Gap families of armchair graphene nanoribbons: limits and scaling

The π-electron gap of an armchair nanoribbon with N dimer lines falls into three families, N = 3p, 3p+1 and 3p+2, with p an integer. With equal hopping on all bonds, the first two families have a gap that falls inversely with the width and the third has none. Stronger dimer bonds at the edges give the third family a gap that also falls inversely with the width.

1. Model and conventions

The ribbon is an infinitely long strip of honeycomb lattice with bond length d. A dimer line is a row of bonds parallel to the ribbon axis. The lines n = 1, …, N lie √3d/2 apart, so the width between the outer rows of atoms is W = (N−1)√3d/2. The period along the axis is 3d.

Each atom carries one orbital of zero on-site energy and one electron. The orbitals are orthonormal and the electrons do not interact. Nearest neighbours are coupled by the matrix element −t, with t > 0, except across the dimer bonds of lines 1 and N, where it is −(1+s)t with s ≥ 0. The geometry is held fixed as s varies, and N ≥ 3.

Eg denotes the separation of the lowest empty level from the highest filled level at wave number k = 0. Section 4 shows that this is the band gap for s = 0 and, at fixed N, for sufficiently small s. At larger s the statements refer to the separation at k = 0.

2. Results

Uniform hopping. For s = 0 the gap is

Eg⁰ = 2t min |1 + 2 cos θ_j|, θ_j = jπ/(N+1), (1)

with the minimum taken over j = 1, …, N. It lies at j = 2p+1 for N = 3p and N = 3p+1. For N = 3p+2 it lies at j = 2p+2 and is zero. The minimising mode is called the band-edge mode, and its angle is written θ_e.

Small s. At fixed N,

N = 3p: Eg = Eg⁰ − 8st sin²θ_e/(N+1) + O(s²), (2a)

N = 3p+1: Eg = Eg⁰ + 8st sin²θ_e/(N+1) + O(s²), (2b)

N = 3p+2: Eg = [2st/(p+1)] [1 − sp/(2(p+1)) + O(s²)]. (2c)

Large N. At any fixed s,

Eg = (2√3 t|x|/N_eff) [1 − x/(2√3 N_eff) + O(N⁻²)], (3)

N_eff = N + 1 − s(1+2s)/(1+s+s²).

The phase x is π/3 − 2δ₀ for N = 3p, −π/3 − 2δ₀ for N = 3p+1 and −2δ₀ for N = 3p+2, shifted by a multiple of π where needed so that −π/2 < x ≤ π/2. Here δ₀ = arctan[√3 s/(2+s)].

Large s. For N ≥ 5 the gap tends to that of a uniform ribbon with N−2 lines, with a correction of order 1/s.

Crossovers. The gap of the ribbon 3p+1 overtakes that of its neighbour 3p at a value s* of order 1/N. In the wide limit the three families change order at s = (√3−1)/2, s = 1 and s = √3+1. At s = 1 the gap of every ribbon with N = 3p closes.

3. Dimensional analysis

The model contains one energy, t, and one length, d. With ħ they form a velocity, chosen as v_F = 3td/(2ħ), and a mass ħ²/(td²). A temperature T and a channel length L complete the problem, whose dimensionless groups are

N, s, φ = 3kd/2, k_BT/t and L/d.

The gap is therefore t times a function of N and s, and it does not depend on d at fixed N. An effective mass is ħ²/(td²) times a function of N and s, and a decay constant at mid-gap is 1/d times another such function.

In terms of the effective width W_eff = √3 d N_eff/2, the leading term of (3) is

Eg ≈ 2|x| ħv_F/W_eff.

In a wide ribbon t and d thus enter through the product ħv_F, while the family and the edge bonds set the pure number |x|. Dimensional analysis leaves this number open, and the following sections determine it.

4. Reduction to a chain and the uniform gap

Let a_n and b_n be the amplitudes on the left and right atoms of a dimer on line n, with the Bloch phase taken at the position of each atom. A left atom has one neighbour a distance d ahead on its own line, and one neighbour d/2 behind on each adjacent line. After a common factor exp(−ikd/2) is absorbed into b, the Hamiltonian couples a to b through the N × N matrix −tQ, where

Q = A + exp(iφ) D, D = 1 + sP. (4)

The matrix A has entries 1 between adjacent lines and 0 elsewhere, and P projects on lines 1 and N. The Brillouin zone is |φ| ≤ π/2. The energies are ±t times the singular values of Q, and the lower half of them is filled. At k = 0, Q becomes the real symmetric matrix M = A + D. With its eigenvalues numbered λ_1 > λ_2 > … > λ_N, the gap is Eg = 2t min |λ_j|.

For s = 0 the vectors sin(nθ_j) vanish at n = 0 and n = N+1 and diagonalise A, with eigenvalues 2 cos θ_j. Hence λ_j = 1 + 2 cos θ_j and

E² = t²(1 + 4 cos²θ_j + 4 cos θ_j cos φ) = t²[λ_j² + 4(1−λ_j) sin²(φ/2)]. (5)

A mode with cos θ_j ≥ 0 has |E| ≥ t throughout the zone. A mode with cos θ_j < 0 has its smallest |E| at φ = 0, and that value is below t. The band gap therefore lies at k = 0, which proves (1).

The function 1 + 2 cos θ vanishes at θ = 2π/3. This is an allowed angle when 3 divides N+1, that is for N = 3p+2 and j = 2p+2. In the other two families the mode j = 2p+1 lies π/(3(N+1)) from 2π/3, above it for N = 3p and below it for N = 3p+1. The nearest mode on the opposite side is twice as far away. Both modes lie between π/2 and 4π/5, where the magnitude of the slope, 2 sin θ, exceeds 1 and is at most 2. The nearer mode therefore has the smaller |λ|. Its λ is negative for N = 3p and positive for N = 3p+1.

By (5), the smallest eigenvalue of Q†Q at s = 0 is simple at φ = 0, has positive curvature there and is larger at every other φ. For any s it is even in φ, because Q(−φ) is the complex conjugate of Q(φ). The simplicity, the curvature and the strict inequality away from φ = 0 survive a sufficiently small change of s, so the minimum stays at k = 0.

5. The edge phase and the small-s limit

The interior rows of Mψ = λψ read ψ_(n−1) + ψ_n + ψ_(n+1) = λψ_n. The first and last rows take the same form if one defines

ψ_0 = sψ_1, ψ_(N+1) = sψ_N.

The trial solution ψ_n = sin(nθ + δ) gives λ = 1 + 2 cos θ. The first boundary condition becomes sin δ = s sin(θ + δ), which is solved by

δ(θ, s) = −arg[1 − s exp(iθ)], tan δ = s sin θ/(1 − s cos θ), (6)

with 0 ≤ δ < π for 0 < θ < π. The second condition is met by the mirror image sin((N+1−n)θ + δ). The two solutions are proportional when

(N+1)θ + 2δ(θ, s) = jπ. (7)

The edge bonds thus act through one phase shift at each edge.

For s < 1, the series of the logarithm in (6) gives δ = s sin θ + (s²/2) sin 2θ + O(s³). Put θ = θ_j + η, S = sin θ_j and C = cos θ_j. Solving (7) order by order gives

η = −2sS/(N+1) − 2s²SC(N−1)/(N+1)² + O(s³).

Insertion into λ = 1 + 2C − 2Sη − Cη² + O(η³) yields

λ_j = 1 + 2C + 4sS²/(N+1) + 4s²S²C(N−2)/(N+1)² + O(s³). (8)

The first-order term raises every λ_j. It moves the negative band-edge value of N = 3p towards zero and the positive one of N = 3p+1 away from zero, which proves (2a) and (2b). For N = 3p+2 one has C = −1/2, S² = 3/4 and N+1 = 3(p+1), so

λ = s/(p+1) − s²p/(2(p+1)²) + O(s³).

Multiplication by 2t proves (2c).

The ratio of the second-order term in (8) to the first-order term is sC(N−2)/(N+1), whose magnitude is below s for every N. For s ≪ 1 the second-order term is therefore small compared with the first-order term, whatever the width.

6. The wide limit and the order of the families

Put θ = 2π/3 + q. Then

λ = 1 − cos q − √3 sin q = −√3 q + q²/2 + O(q³). (9)

At θ = 2π/3 the phase (6) equals δ₀, and its slope is

∂δ/∂θ = (s cos θ − s²)/(1 − 2s cos θ + s²) = −s(1+2s)/(2(1+s+s²)).

Expanding (7) about this angle gives

N_eff q + O(q²) = jπ − 2π(N+1)/3 − 2δ₀ = x,

so q = x/N_eff + O(N⁻³). For the band-edge modes of Section 2, jπ − 2π(N+1)/3 equals π/3, −π/3 and 0 in the three families. A change of j by one shifts x by π, and the gap belongs to the smallest |x|. Insertion of q into (9) proves (3).

For s = 0, and with β = π/(6√3), equation (3) becomes

Eg⁰ = [2πt/(√3(N+1))] [1 ∓ β/(N+1) + O(N⁻²)], (10)

with the upper sign for N = 3p and the lower sign for N = 3p+1. These two families share their leading term and separate at order N⁻².

For small s, δ₀ = (√3/2)s(1 − s/2) + O(s³). The leading term of (3) for N = 3p+2 is then 6st(1 − s/2)/(N+1), which is also the large-p form of (2c). The limits of small s and large N commute to this order.

The first crossover follows from (10). With N = 3p, the uniform gap of this ribbon exceeds that of the ribbon with one more line by 2πt(1−2β)/(√3(N+1)²) at leading order. By (2a) and (2b), with sin²θ_e → 3/4, the edge bonds reduce this difference by 12st/(N+1). The two gaps are equal at

s* ≈ β(1−2β)/(N+1) = 0.120/(N+1). (11)

The remaining crossovers do not move with N at leading order, because confinement and the edge term both scale as 1/N. As s runs from 0 to ∞, δ₀ rises from 0 to π/3, and |x| takes the values

N = 3p: |π/3 − 2δ₀|,

N = 3p+1: the smaller of π/3 + 2δ₀ and 2π/3 − 2δ₀,

N = 3p+2: the smaller of 2δ₀ and π − 2δ₀.

Two of these coincide at δ₀ = π/12, π/6 and π/4. The inverse relation s = 2 tan δ₀/(√3 − tan δ₀) places the crossings at s₁ = (√3−1)/2 = 0.366, at s = 1 and at s₂ = √3+1 = 2.73. The families, in order of decreasing N·Eg in the wide limit, are:

0 < s < s₁: 3p+1, 3p, 3p+2

s₁ < s < 1: 3p+1, 3p+2, 3p

1 < s < s₂: 3p+2, 3p+1, 3p

s > s₂: 3p+2, 3p, 3p+1

The gap of the family 3p dips to zero at s = 1 and reopens, just where the other two families exchange places. The curves show the wide limit N_eff·Eg/t = 2√3|x| of (3) against s, which depends on no other parameter. The curve for 3p crosses that for 3p+2 at s₁ = 0.366 and that for 3p+1 at s₂ = 2.73, and at each of these crossings the remaining family peaks with |x| = π/2.

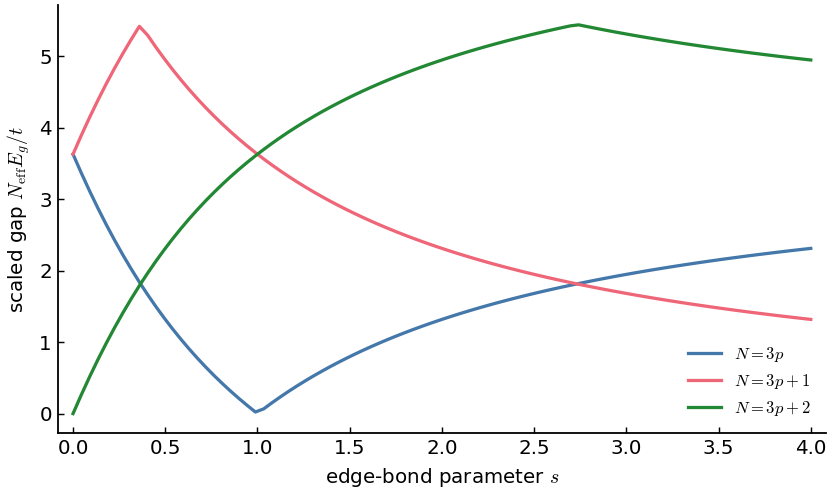

7. Gap closings and the large-s limit

The gap vanishes when det M = 0. Let Δ_N be this determinant at s = 0. Expansion along the first row gives Δ_N = Δ_(N−1) − Δ_(N−2) with Δ_0 = Δ_1 = 1, so the sequence 1, 1, 0, −1, −1, 0 repeats. The determinant is linear in each of the two end entries of the diagonal, so

det M = Δ_N + 2sΔ_(N−1) + s²Δ_(N−2).

Apart from a factor (−1)^p, this equals 1 − s² for N = 3p, 1 + 2s for N = 3p+1 and s(2+s) for N = 3p+2. For s ≥ 0 and at every width, the first family therefore closes at s = 1, the second stays open at all finite s, and the third closes at s = 0.

For s > 1, extracting the factor −s exp(iθ) in (6) gives δ(θ, s) = π − θ − δ(θ, 1/s). Condition (7) becomes

(N−1)θ − 2δ(θ, 1/s) = (j−2)π.

To first order in 1/s this is the condition for a ribbon of N−2 lines with edge parameter −1/s. With θ′ = (j−2)π/(N−1) and j = 3, …, N, equation (8) then gives

λ_j = 1 + 2 cos θ′ − 4 sin²θ′/((N−1)s) + O(s⁻²). (12)

The two remaining eigenvalues grow as s and belong to the edge dimers. The loss of two lines permutes the families: 3p behaves as 3p+1, 3p+2 behaves as 3p, and 3p+1 behaves as the gapless family. In the last case θ′ = 2π/3 and N−1 = 3p, so Eg ≈ 2t/(ps).

8. Small and large wave number

Take s = 0 and a gapped ribbon, and let λ be the band-edge eigenvalue. Define v = v_F√(1−λ) and k_c = Eg/(2ħv). Since tφ = ħv_F k, equation (5) reads

E² = (Eg/2)² + (ħvk)²[1 − φ²/12 + O(φ⁴)].

For k ≪ k_c the conduction subband is parabolic:

E − Eg/2 = (ħ²k²/2m*) [1 − k²/(4k_c²) − φ²/12 + …], m* = Eg/(2v²).

For k_c ≪ k ≪ 1/d it is linear:

E = ħvk [1 + k_c²/(2k²) − φ²/24 + …].

By (10), both the crossover wave number k_c and the mass m* fall as 1/N in wide ribbons.

For s > 0, form the sums and differences of a and b, with a factor i on the differences. The Hamiltonian divided by −t becomes a real matrix with diagonal blocks ±(A + D cos φ) and off-diagonal blocks D sin φ. Let u_i be the normalised eigenvectors of M, let D_ij = u_iᵀDu_j, and suppose that no sum λ_i + λ_j vanishes for the band-edge mode j. Second-order perturbation theory in φ changes its eigenvalue to λ_j + Γφ², where

Γ = Σ_i D_ij²/(λ_i + λ_j) − D_jj/2, m* = 2ħ²/(9td²|Γ|). (13)

The conduction mass is positive when Γ has the sign of λ_j. At s = 0, Γ = (1−λ)/(2λ), which reproduces m* = Eg/(2v²). For N = 3p+2 and small s the term i = j dominates, and m* ≈ Eg/(2v_F²) = st/((p+1)v_F²). The edge bonds give this family a mass proportional to s.

9. Temperature and channel length

Take Eg as the band gap, place the Fermi level at mid-gap, and keep one pair of subbands. Assume a transmission of 1 for each spin at |E| > Eg/2 and of 0 inside the gap. The Landauer formula integrates the transmission against −∂f/∂E, where f is the Fermi function, and gives the linear conductance

G = (2e²/h) · 2/(1 + exp y), y = Eg/(2k_BT). (14)

For y ≫ 1 this is (4e²/h) exp(−y) [1 − exp(−y) + …]. For y ≪ 1 it is (2e²/h)(1 − y/2 + …). By the leading term of (3), the crossover y = 1 lies at

N_eff ≈ √3 t|x|/(k_BT). (15)

A finite channel adds a decay length. At E = 0, equation (4) has solutions with z = exp(iφ) real and positive wherever det(A + zD) = 0. Their amplitude decays along the axis with the constant

κ = (2/(3d)) |ln z|. (16)

The rows of (A + zD)ψ = 0 give z = −2 cos θ and the boundary condition ψ_0 = szψ_1. The angle θ therefore follows from (7) with s replaced by sz. At s = 0 the band-edge mode has z = 1 − λ, so κ = [Eg/(2ħv_F)](1 + λ/2 + …).

Over a length L of channel with flat bands, the probability density at mid-gap falls by exp(−2κL). Define L_c as the length at which this factor equals the thermal factor exp(−y):

L_c = Eg/(4κk_BT). (17)

For L > L_c the tunnelling factor is the smaller of the two, and for L < L_c it is the larger. At s = 0,

L_c = [ħv_F/(2k_BT)] (1 − λ/2 + …).

The gap cancels in the leading term, and the width enters through a correction of order 1/N.

10. An N = 9 transistor channel

Take the assumed parameters t = 2.7 eV, d = 0.14 nm and s = 0.1, at T = 300 K. All figures below are those of this model. The ribbon has p = 3, a band-edge mode j = 7 and a width W = 0.970 nm. The velocity scale is v_F = 8.61 × 10⁵ m/s.

The table gives the gap in eV for this ribbon and its two neighbours.

N | uniform, (1) | first order, (2) | second order, (8) | wide limit, (3) | root of (7)
8 | 0 | 0.180 | 0.174 | 0.174 | 0.174
9 | 0.948 | 0.807 | 0.813 | 0.813 | 0.812
10 | 0.914 | 1.076 | 1.071 | 1.074 | 1.071

The second-order and wide-limit values lie within 1 percent of the root for all three ribbons. The edge bonds lower the N = 9 gap by 14.3 percent. Removing one dimer line divides the gap by 4.67, and adding one multiplies it by 1.32.

Equating (2a) for N = 9 with (2b) for N = 10 gives s* = 0.0114, against 0.0120 from (11). The assumed s lies between s* and s₁, and the gaps follow the order 3p+1, 3p, 3p+2.

By the Hellmann–Feynman theorem, dλ_j/ds = u_jᵀPu_j ≥ 0, so each λ_j with j ≥ 3 moves monotonically from its value at s = 0 to its limit in (12). For N = 9, λ_7 runs from −0.176 to 0.235, while λ_6 stays at or above 0.382 and λ_8 at or below −0.414. Mode 7 is therefore the band-edge mode for all s ≥ 0. The gap falls to zero at s = 1, reopens, and approaches (1.27 − 2.30/s) eV at large s.

At the assumed s, Γ = −4.00 has the sign of λ_7. Diagonalisation at φ = π/32, π/16, π/8, π/4 and π/2 gives a lowest conduction level that lies above Eg/2 and rises from each point to the next. The remaining figures take Eg = 0.812 eV as the band gap.

Equation (13) gives m* = 0.0801 electron masses, against 0.0956 for uniform hopping. The uniform ribbon passes from parabolic to linear dispersion at k_c = 0.771 nm⁻¹. With the edge correction, the next conduction subband at k = 0 is j = 6, which lies 0.721 eV, or 27.9 k_BT, above the first.

The thermal ratio is y = 15.7, so the channel is in the activated regime, and (14) gives G = 3.00 × 10⁻⁷ in units of 2e²/h. This is 13.8 times the value for uniform hopping. By (15), the gap at this temperature falls to 2k_BT near N_eff = 160 in the family 3p, near 219 in the family 3p+1 and near 30 in the family 3p+2.

The most slowly decaying mid-gap solution of the N = 9 ribbon has z = 1.147, for which (16) gives 1/κ = 1.53 nm. Equation (17) then gives L_c = 12.0 nm, against the width-independent leading term ħv_F/(2k_BT) = 11.0 nm. In a model channel shorter than L_c, the mid-gap tunnelling factor exceeds the thermal factor.